# Appendix A. Finite opening size in the mask error enhancement of holes and slits

An isolated opening of width $m$ on the mask, expressed at wafer scale, prints at a width $\mathrm{CD}$. Its mask error enhancement factor is the derivative $\mathrm{MEEF}=d\,\mathrm{CD}/dm$ at fixed dose. For an opening much smaller than the point spread of the projection lens,

$$
\mathrm{MEEF}=\frac{8\,\mathrm{CD}}{m\,\mathrm{NILS}}\quad\text{(square hole)},\qquad
\mathrm{MEEF}=\frac{4\,\mathrm{CD}}{m\,\mathrm{NILS}}\quad\text{(long slit)},
\tag{A1}
$$

where NILS is the normalized image log slope at the printed edge and both sides of the square vary together. The assumption examined here is the smallness of the opening. Dropping it multiplies each expression by a factor that departs from unity at second order in $m$. For a 65 nm hole printed at 90 nm in the dry ArF model of Section A.5, this factor lowers the MEEF by about a tenth.

## A.1 Model and conventions

The following premises are kept throughout.

1. Imaging is scalar, monochromatic at wavelength $\lambda$, and shift invariant. The pupil is circular, with numerical aperture $\mathrm{NA}$, uniform transmission, and no aberration or defocus.
2. The mask is thin, with amplitude transmission 1 inside the opening and 0 outside. The opening is centred on the origin. It is either a square of side $m$ with edges along $x$ and $y$, or a slit of width $m$ that is infinitely long in $y$.
3. The illumination consists of mutually incoherent plane waves. Each is labelled by its position $\mathbf s$ in the pupil, in units of the pupil radius, with $s=|\mathbf s|\le1$. The source is symmetric under $s_x\to-s_x$, and $\langle\cdots\rangle$ denotes the intensity-weighted average over it.
4. The resist edge lies where the product of dose and image intensity equals a fixed threshold. The dose is chosen so that the nominal opening prints at the stated CD, and is then held constant while $m$ varies. Different approximations are thus compared at equal CD.

Lengths are scaled by $k=2\pi\,\mathrm{NA}/\lambda$. The image coordinate is $\mathbf X=(X,Y)=k(x,y)$, the scaled mask coordinate is $\mathbf U$, and the mask width and edge position become

$$
\mu=km,\qquad v=\tfrac12\,k\,\mathrm{CD}.
$$

The amplitude point spread is the Fourier transform of the pupil,

$$
h(\mathbf X)=\frac{1}{4\pi^2}\int_{|\boldsymbol\rho|\le1}e^{i\boldsymbol\rho\cdot\mathbf X}\,d^2\rho=\frac{J_1(r)}{2\pi r},\qquad r=|\mathbf X|,
\tag{A2}
$$

where $J_n$ is the Bessel function of the first kind. One source point produces the amplitude $A$, and the whole source produces the intensity $I$:

$$
A=\int_{\text{opening}}g(\mathbf U)\,d^2U,\qquad
g(\mathbf U)=e^{i\mathbf s\cdot\mathbf U}\,h(\mathbf X-\mathbf U),\qquad
I=\langle|A|^2\rangle .
\tag{A3}
$$

A clear mask gives $I=1$. The width is measured along the $x$ axis, so that the printed edges lie at $X=\pm v$, $Y=0$. The log slope is normalized to the full printed width and is taken to be positive:

$$
\mathrm{NILS}=-\mathrm{CD}\,\frac{\partial\ln I}{\partial x}\bigg|_{x=\mathrm{CD}/2}
=-2v\,\frac{\partial\ln I}{\partial X}\bigg|_{X=v}.
\tag{A4}
$$

## A.2 Where the assumption enters

Define the size exponent $p=\partial\ln I/\partial\ln\mu$, evaluated at the nominal edge with the image position held fixed. At constant dose the edge moves so as to keep its intensity unchanged, which requires

$$
d\ln I=p\,\frac{d\mu}{\mu}-\frac{\mathrm{NILS}}{2}\,\frac{dv}{v}=0 .
$$

Since $d\mu/\mu=dm/m$ and $dv/v=d\,\mathrm{CD}/\mathrm{CD}$,

$$
\mathrm{MEEF}=\frac{2p\,\mathrm{CD}}{m\,\mathrm{NILS}} .
\tag{A5}
$$

No condition on the size of the opening has been used so far. Equation (A1) is the statement that $p=4$ for the hole and $p=2$ for the slit.

For the square, write $A=\mu^2\bar g$, where $\bar g$ is the mean of $g$ over the area. Increasing the side by $d\mu$ moves each of the four edges outward by $d\mu/2$. This adds a rim of area $2\mu\,d\mu$, on which $g$ has its perimeter mean $g_e$. Hence $\mu\,\partial A/\partial\mu=2\mu^2g_e$, and

$$
p_{\text{hole}}=4\,\frac{\mathrm{Re}\langle\bar g^{\,*}g_e\rangle}{\langle|\bar g|^2\rangle}.
\tag{A6}
$$

For the slit, the integral along its length selects the chord $\rho_y=s_y$ of the pupil. Apart from a phase factor $e^{is_yY}$, which cancels in the intensity, the amplitude is the integral over $|U|\le\mu/2$ of

$$
g(U)=e^{is_xU}\,\ell(X-U),\qquad
\ell(X)=\frac{\sin bX}{\pi X},\qquad b=\sqrt{1-s_y^2}.
$$

Now $A=\mu\bar g$ and $\mu\,\partial A/\partial\mu=\mu g_e$, where $\bar g$ is the mean across the width and $g_e$ is the mean of the two edge values. Therefore

$$
p_{\text{slit}}=2\,\frac{\mathrm{Re}\langle\bar g^{\,*}g_e\rangle}{\langle|\bar g|^2\rangle}.
\tag{A7}
$$

The small-opening assumption enters at this step. It treats $g$ as constant over the opening, so that $g_e=\bar g=g(0)$. Both ratios then equal unity, and (A5) reduces to (A1). The assumption concerns both factors of $g$: the point spread and the phase of the oblique illumination. Each contains scaled spatial frequencies no greater than 1, so both become constant across the opening as $\mu\to0$.

The assumption is used a second time if NILS is calculated from the image of a point in place of the image of the actual opening. For the hole that image is $I_0=\mu^4h^2$. With the identity $(J_1/r)'=-J_2/r$ and the abbreviation $R(r)=J_2(r)/J_1(r)$, the point limit is

$$
\mathrm{NILS}_0=4vR(v),\qquad
\mathrm{MEEF}_0=\frac{8\,\mathrm{CD}}{m\,\mathrm{NILS}_0}=\frac{4}{\mu R(v)} .
\tag{A8}
$$

There are consequently two corrections to find, one to the exponent and one to the slope.

## A.3 First correction for the square hole

### The exponent

Expand $g$ in a Taylor series about the centre of the opening, at fixed $v$. Odd powers and the mixed term $U_xU_y$ average to zero over both the area and the perimeter. Over the area, $U_x^2$ and $U_y^2$ each have the mean $\mu^2/12$. On the perimeter, $U_x^2$ equals $\mu^2/4$ on two sides and averages to $\mu^2/12$ on the other two, which gives a mean of $\mu^2/6$; the same holds for $U_y^2$. Thus

$$
\bar g=g(0)+\frac{\mu^2}{24}\nabla^2g(0)+O(\mu^4),\qquad
g_e=g(0)+\frac{\mu^2}{12}\nabla^2g(0)+O(\mu^4).
\tag{A9}
$$

From (A3), $g(0)=h(\mathbf X)$ and

$$
\nabla^2g(0)=\nabla^2h-2i\,\mathbf s\cdot\nabla h-s^2h .
$$

The point spread (A2) is real. The middle term is therefore in quadrature with $g(0)$ and does not contribute to $|\bar g|^2$ at order $\mu^2$. For the first term, $h'=-J_2/(2\pi r)$ gives $\nabla^2h=(rh')'/r=-J_2'/(2\pi r)$. Using the recurrence $J_2'=J_1-2J_2/r$, define

$$
Q(r)=-\frac{\nabla^2h}{h}=\frac{J_2'(r)}{J_1(r)}=1-\frac{2R(r)}{r}.
\tag{A10}
$$

The edge is required to lie inside the central lobe of the point spread, $v<$ 3.83, where $h$ does not vanish. The intensity $I=\mu^4\langle|\bar g|^2\rangle$ then obeys

$$
\ln I=\ln(\mu^4h^2)-\frac{\mu^2}{12}\left[Q(r)+\langle s^2\rangle\right]+O(\mu^4).
\tag{A11}
$$

Differentiating with respect to $\ln\mu$, or inserting (A9) into (A6), gives $p=4(1+\delta)+O(\mu^4)$. The corrected form of (A1) is

$$
\mathrm{MEEF}=\frac{8\,\mathrm{CD}}{m\,\mathrm{NILS}}\left[1+\delta+O(\mu^4)\right],\qquad
\delta=-\frac{\pi^2}{6}\left(\frac{m\,\mathrm{NA}}{\lambda}\right)^{2}\left[Q(v)+\langle s^2\rangle\right],
\tag{A12}
$$

where the prefactor of the last bracket is $-\mu^2/24$ and NILS belongs to the image of the actual opening.

The two terms of $\delta$ correspond to the two factors of $g$. The term $Q$ measures the curvature of the point spread at the printed edge. The term $\langle s^2\rangle$ measures the loss of amplitude caused by the illumination phase varying across the opening. At this order, sources with the same second moment give the same correction. Equation (A11) also depends on position through $r$ alone, so the square prints as a circle to this order.

The sign follows from (A10). The function $J_2$ rises from zero to its first maximum at an argument of 3.05, which precedes the first zero of $J_1$. For smaller $v$, $Q$ is positive and $\delta$ is negative for every source. In that range the rim added by a mask error contributes less amplitude per unit area, in phase with the existing field, than the opening does on average. To this order, (A1) evaluated with the actual NILS is then an overestimate.

### The slope

Applying (A4) to (A11) gives $\mathrm{NILS}=4vR+\mu^2vQ'/6+O(\mu^4)$. The Bessel recurrences yield $R'=1-3R/v+R^2$, and hence $vQ'=-2(1-4R/v+R^2)$. It follows that

$$
\mathrm{NILS}=\mathrm{NILS}_0\left[1+\varepsilon+O(\mu^4)\right],\qquad
\varepsilon=-\frac{\mu^2}{12\,vR}\left(1-\frac{4R}{v}+R^2\right),
\tag{A13}
$$

with $R=R(v)$. The source term in (A11) is independent of position and so drops out of $\varepsilon$. Relative to the point limit (A8), the complete first correction is

$$
\mathrm{MEEF}=\mathrm{MEEF}_0\left[1+\delta-\varepsilon+O(\mu^4)\right].
\tag{A14}
$$

Equation (A12) applies when the slope of the actual image is known, and (A14) when the calculation starts from the point spread.

## A.4 First correction for the slit

In one dimension the mean of $U^2$ is $\mu^2/12$ across the width and $\mu^2/4$ at the edges. The $\mu^2$ terms of $\bar g$ and $g_e$ are therefore $\mu^2g''(0)/24$ and $\mu^2g''(0)/8$, and their difference is $\mu^2g''(0)/12$. Here $g(0)=\ell$ and $g''(0)=\ell''-2is_x\ell'-s_x^2\ell$, whose imaginary part again drops out. Equations (A5) and (A7) give

$$
\mathrm{MEEF}=\frac{4\,\mathrm{CD}}{m\,\mathrm{NILS}}\left[1+\delta_{\text{slit}}+O(\mu^4)\right],\qquad
\delta_{\text{slit}}=-\frac{\mu^2}{12}\,\frac{\langle s_x^2\ell^2-\ell\,\ell''\rangle}{\langle\ell^2\rangle},
\tag{A15}
$$

with $\ell$ and $\ell''$ evaluated at $X=v$. Because $\ell$ depends on $s_y$, it stays inside the source average.

For a uniform disc source of radius $\sigma$, put $s_y=\sigma\sin t$ with $|t|\le\pi/2$. The source average then has the weight $(2/\pi)\cos^2t\,dt$, and $s_x^2$ is replaced by its mean along the chord, $\tfrac13\sigma^2\cos^2t$. Both averages in (A15) become single integrals. The same weight gives $\langle s^2\rangle=\sigma^2/2$ for use in (A12).

## A.5 Size of the correction for dry ArF contact holes

Take $\lambda=$ 193 nm, $m=$ 65 nm and $\mathrm{CD}=$ 90 nm. The numerical aperture is assumed to be 0.93, and the source is assumed to be a uniform disc with $\sigma=$ 0.6. The values below are those of the scalar threshold model with these two assumed parameters.

The first dark ring of the point spread has a diameter of 253 nm, so the side of the hole is 0.26 of that diameter. The scaled quantities are $\mu=$ 1.97 and $v=$ 1.36, which places the edge in the range where $\delta$ is negative. The ingredients of the correction are $\mu^2/24=$ 0.161, $R=$ 0.370, $Q=$ 0.456 and $\langle s^2\rangle=$ 0.18.

Equation (A12) gives $\delta=$ -10.3 %. The curvature of the point spread supplies 7.4 percentage points of this reduction, and the illumination supplies 2.9. Equation (A13) gives $\varepsilon=$ -3.2 %, so the net change from the point limit is $\delta-\varepsilon=$ -7.1 %. For a slit with the same mask width, printed width and source, (A15) gives $\delta_{\text{slit}}=$ -10.1 %, again about a tenth.

Since $\mu$ exceeds 1, the order symbol alone does not fix the size of the remainder. It can be found by carrying out the source average in (A3) without expanding in $\mu$:

$$
I=\int\!\!\int\frac{2J_1(\sigma d)}{\sigma d}\;h(\mathbf X-\mathbf U)\,h(\mathbf X-\mathbf U')\,d^2U\,d^2U',\qquad d=|\mathbf U-\mathbf U'|,
\tag{A16}
$$

where both integrals run over the square. The last column of the table follows from (A16) and its derivatives with respect to $\mu$ and $X$, using a three-point Gauss–Legendre rule in each coordinate. This rule integrates polynomials through the fifth degree and so retains the terms of relative order $\mu^4$ dropped above. The middle column uses (A11) to (A14).

| Quantity for the hole | Point limit | First correction | Quadrature of (A16) |
|---|---|---|---|
| Edge intensity $I/I_0$ | 1 | 0.814 | 0.817 |
| Size exponent $p$ | 4 | 3.59 | 3.60 |
| NILS | 2.02 | 1.95 | 1.95 |
| MEEF | 5.49 | 5.10 | 5.12 |

The quadrature gives $p/4-1=$ -9.9 %, within half a percentage point of $\delta$. The first-corrected MEEF agrees with the quadrature value to better than 1 %.

Inserting the slope of the actual image into the uncorrected formula (A1) gives a MEEF of 5.69, which is too high by 11.0 %. Using the point-limit slope gives 5.49, which is too high by 7.2 %. The second error is the smaller because $\delta$ and $\varepsilon$ are both negative and partly cancel in (A14). Correcting the slope while leaving $p=4$ therefore moves the estimate away from the quadrature value.

Both uncorrected estimates are too high by an amount that grows roughly as $m^2$, with the actual slope giving the larger error throughout, while the first correction (A14) stays close to the quadrature of (A16). The plot shows the relative error of each estimate against the mask width of the hole, for $\lambda=$ 193 nm, $\mathrm{NA}=$ 0.93 and $\sigma=$ 0.6. At each width the dose is chosen to print $\mathrm{CD}=$ 90 nm.

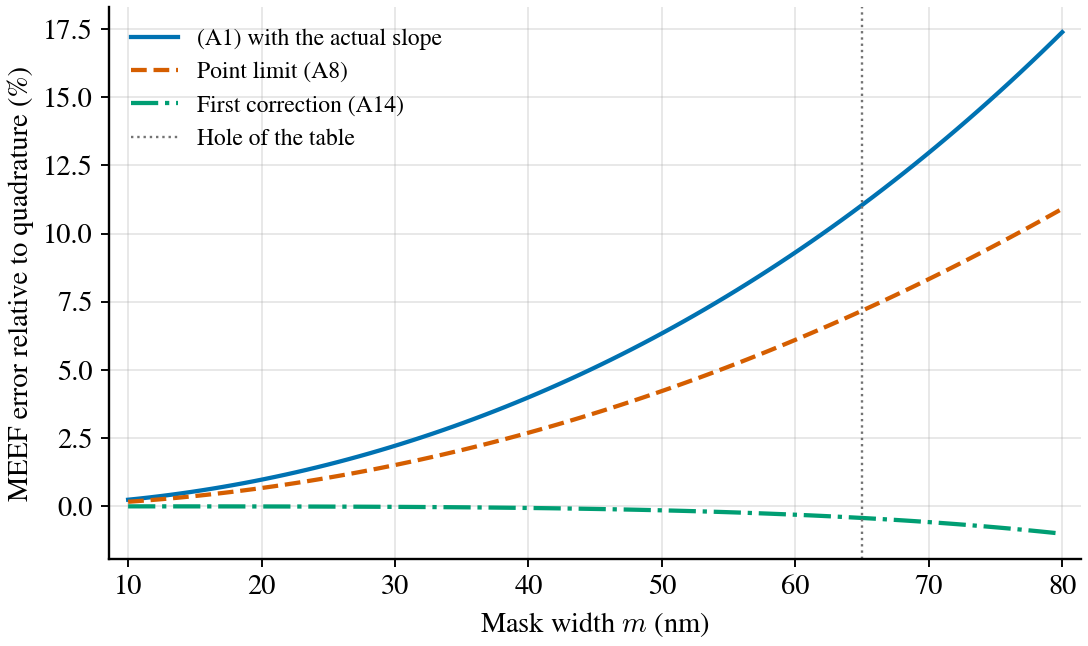

Equation (A12) also gives the dependence on the source and on the mask width. As the disc grows from an axial point to the full pupil, $\delta$ changes from -7.4 % to -15.4 %, so narrowing the source cannot remove the correction. To keep $|\delta|$ below a tolerance $\tau$ at fixed CD, the mask width must satisfy

$$
m<\frac{\lambda}{\pi\,\mathrm{NA}}\sqrt{\frac{6\tau}{Q(v)+\langle s^2\rangle}} .
\tag{A17}
$$

For $\tau=$ 5 % and the assumed optics, the limit is 45.4 nm. The 65 nm hole exceeds it, and at that tolerance its MEEF requires the factor $1+\delta$ of (A12).